Working notes: oxide on aluminium, two unknowns from the Al 2p angle dependence

1. What I have and what I want

The sample is an aluminium surface carrying native Al₂O₃. The Al 2p spectrum has been separated into an oxide part and a metal part, with intensities I_o and I_m, and the datum is their ratio R = I_o/I_m. The emission angle θ is measured from the surface normal. The readings below were made up for this exercise and rounded as data are.

θ₁ = 0°: R₁ = 0.553
θ₂ = 60°: R₂ = 1.24
θ₃ = 45°: R₃ = 0.824
Thick oxide against bare metal: R₀ = 0.7

Each of the three sample readings has a relative standard uncertainty of 0.01, rounding included, and their errors are independent. The reference ratio R₀ has a relative standard uncertainty of 0.03, which is shared by all angles. I want the thickness of the oxide and the fraction of the surface it covers. I use R₁ and R₂ for the inference and hold R₃ back as a check.

One length has to be put in: the attenuation length λ of the photoelectrons in the oxide. I take the assumed value λ = 3 nm, with an assumed relative standard uncertainty of 0.1. Both Al 2p parts are given this same λ in the oxide. All thicknesses below are therefore those of the model with this λ.

2. Depth distribution

My premises are straight-line electron paths, uniform X-ray excitation over the depth sampled, flat surfaces, a narrow acceptance angle and nothing on top of the oxide. An electron starting at depth z travels z/cos θ inside the solid and survives with probability exp(−z/(λ cos θ)). With L = λ cos θ, the normalised emission depth distribution in thick oxide is

p(z) = exp(−z/L)/L.

Its mean is L, the mean escape depth. The fraction of the signal from depths less than z is 1 − exp(−z/L). Setting this equal to P gives the information depth

z_P = −λ cos θ ln(1 − P).

For P = 0.95 it is 8.99 nm at θ₁ and 4.49 nm at θ₂.

3. First attempt: a uniform film

Let a film of thickness d cover everything, and write X = exp(−d/L). Integrating the survival probability over the film gives an oxide signal proportional to L(1 − X). The metal signal is that of bare metal multiplied by X. The thick-oxide and bare-metal signals both carry the factor cos θ, and I take the remaining instrumental and emission factors to have an angle-independent ratio. So R₀ does not depend on θ, and

R/R₀ = (1 − X)/X = exp(d/L) − 1,
d = λ cos θ ln(1 + R/R₀).

A uniform film must return the same d at both angles. I get 1.75 nm at θ₁ and 1.53 nm at θ₂.

Is the difference just error? With r = R/R₀ and y = r/(1 + r), a relative error ε in r shifts this apparent thickness by λ cos θ · y ε. The reading errors enter the difference independently. An error in R₀ enters both terms together, so it acts through y₁ − y₂ cos θ₂. Adding the contributions in quadrature gives a standard uncertainty of 0.020 nm on a difference of 0.218 nm, which is more than ten standard uncertainties. Changing λ multiplies both thicknesses by one factor and cannot make them equal. With the measured R₀, I drop the uniform film.

4. Islands

Now let flat-topped oxide islands of one height d cover a fraction f of the surface, with bare metal between them. I take them to be wide enough that side walls and shadowing can be left out at all three angles. The oxide signal is f(1 − X) times that of thick oxide. The metal signal is (1 − f) + fX times that of bare metal. Hence

R/R₀ = f(1 − X)/(1 − f + fX).

The denominator is 1 − f(1 − X), so the combination y = r/(1 + r) simplifies the model to

y = f(1 − X).

The direction of the mismatch in section 3 now follows. Since 1 + r = 1/(1 − y), the apparent uniform thickness is d·g(u)/u, where u = d/L and

g(u) = −ln(1 − f + f exp(−u)).

For 0 < f < 1 the second derivative is

g″(u) = −f(1 − f) exp(u)/[(1 − f) exp(u) + f]²,

which is negative. Because g(0) = 0 and g′(0) = f, the ratio g(u)/u lies below f and falls as u grows. The uniform formula therefore returns less than the area-averaged thickness fd, and its result falls as θ increases. That is the order of the two values I found.

5. Solving for f and d

From here on, X means its value at normal emission, X = exp(−d/λ). Since cos θ₂ = 1/2, the corresponding factor at θ₂ is X². The two equations are

y₁ = f(1 − X),
y₂ = f(1 − X²).

Dividing the second by the first removes f:

y₂/y₁ = 1 + X.

So the inversion is closed:

X = y₂/y₁ − 1,
d = −λ ln X,
f = y₁/(1 − X) = y₁²/(2y₁ − y₂).

An island solution needs 1 < y₂/y₁ < 2 and f ≤ 1. When these hold, the two equations have one solution, because each step determines the next quantity.

The readings give y₁ = 0.4413 and y₂ = 0.6392, hence X = 0.448. Then

f = 0.800,
d = 2.41 nm.

The area-averaged thickness is fd = 1.93 nm, larger than both apparent thicknesses of section 3, as it must be.

Where does the information on f come from? The part of the metal signal that passes through islands is fX/(1 − f + fX) at θ₁, which is 0.642. At θ₂, with X² in place of X, it is 0.445. Tilting thus moves the larger share of the metal signal from the covered areas to the bare ones.

6. The reading held back

At θ₃ the path factor is 1/cos θ₃ = √2, so X is replaced by X^√2. The island model predicts R₃ = 0.831, against the reading 0.824. The difference is smaller than the standard uncertainty of the reading itself.

Before I count this as proof of islands, I try a uniform film with R₀ set free. Writing x = d/λ, the two readings then require

R₂/R₁ = (exp(2x) − 1)/(exp(x) − 1) = exp(x) + 1,

so x = ln(R₂/R₁ − 1) and R₀ = R₁/(R₂/R₁ − 2). This gives a film of 0.651 nm with R₀ = 2.28. Its prediction at θ₃ is 0.820, which also agrees with the reading within one standard uncertainty.

So the three sample readings by themselves do not choose between the models. The reference does: the uniform film needs an R₀ more than three times the measured one. My conclusion about islands rests on that reference ratio, and it should be read that way.

The plot below shows R against θ for the islands (f = 0.800, d = 2.41 nm, R₀ = 0.7), for the uniform film with R₀ set free (0.651 nm, R₀ = 2.28), and for a uniform film with the measured R₀ whose thickness of 1.75 nm is matched at θ₁. The first two curves nearly coincide over the range of the readings. The third starts from the same reading but reaches 1.54 at θ₂, well above the measured 1.24.

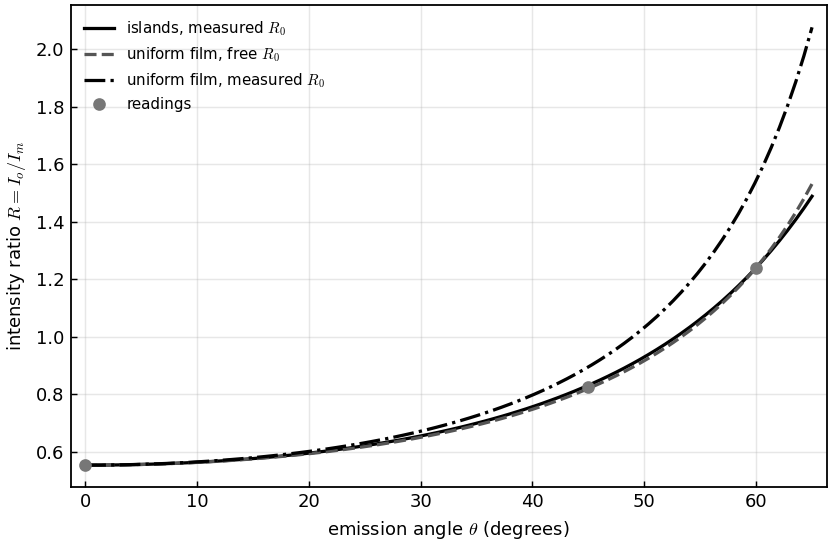

7. How the errors carry through

Let ε₁ and ε₂ be the relative errors of R₁ and R₂. From y = r/(1 + r) I have

δy/y = (1 − y) ε.

I write a₁ = (1 − y₁)ε₁ and a₂ = (1 − y₂)ε₂. Then X = y₂/y₁ − 1 gives δX = (1 + X)(a₂ − a₁), and to first order

δd = λ [(1 + X)/X] (a₁ − a₂).

For the coverage I differentiate ln f = 2 ln y₁ − ln(2y₁ − y₂) and use 2y₁ − y₂ = y₁(1 − X):

δf/f = [(1 + X)a₂ − 2X a₁]/(1 − X).

These show what makes the inversion delicate. At fixed f < 1, thick islands (X → 0) amplify the error in d through 1/X. Thin islands (X → 1) amplify the relative error in f through 1/(1 − X).

Squaring and adding the independent terms, the reading errors contribute 0.064 nm to d and a relative 0.013 to f. As a check on the linear step, I repeat the inversion with R₁ raised by its full standard uncertainty. The thickness moves by 0.0541 nm, and the linear formula gives 0.0541 nm.

The reference needs separate treatment because its error is common. A relative error ρ in R₀ means ε₁ = ε₂ = −ρ. Inserting this and using y₂ = (1 + X)y₁, the terms collapse to

δd = −λ y₂ ρ,
δf/f = −[1 − f(1 + X²)] ρ.

The standard uncertainty of R₀ therefore contributes 0.058 nm to d and a relative 0.0012 to f. The bracket in the second line is small here because f(1 + X²) is close to 1; its value is 0.039.

Finally, λ does not enter X or f at all. It scales d, so δd/d = δλ/λ, which contributes 0.24 nm. This is larger than the other two contributions to d together.

The errors of f and d are not independent. In the formulas above, a₁ and a₂ each enter δd and δf with opposite signs, so they partly cancel in the product. For m = fd,

δm = f[λ(1 + X)/X − 2Xd/(1 − X)] a₁ − f(1 + X)[λ/X − d/(1 − X)] a₂.

The reading errors give fd a relative standard uncertainty of 0.014, against 0.027 for d. The readings fix the amount of oxide per area more tightly than the island height.

8. Result

Combining the independent sources in quadrature, with one standard uncertainty quoted:

Coverage: f = 0.800 ± 0.011
Island height: d = 2.41 nm ± 0.26 nm
Height in units of the attenuation length: d/λ = 0.802 ± 0.029

The bare fraction 1 − f is more than ten standard uncertainties from zero. The last line is the one to keep if λ is revised: multiplying d/λ by the new attenuation length gives the new height, while f stays as it is.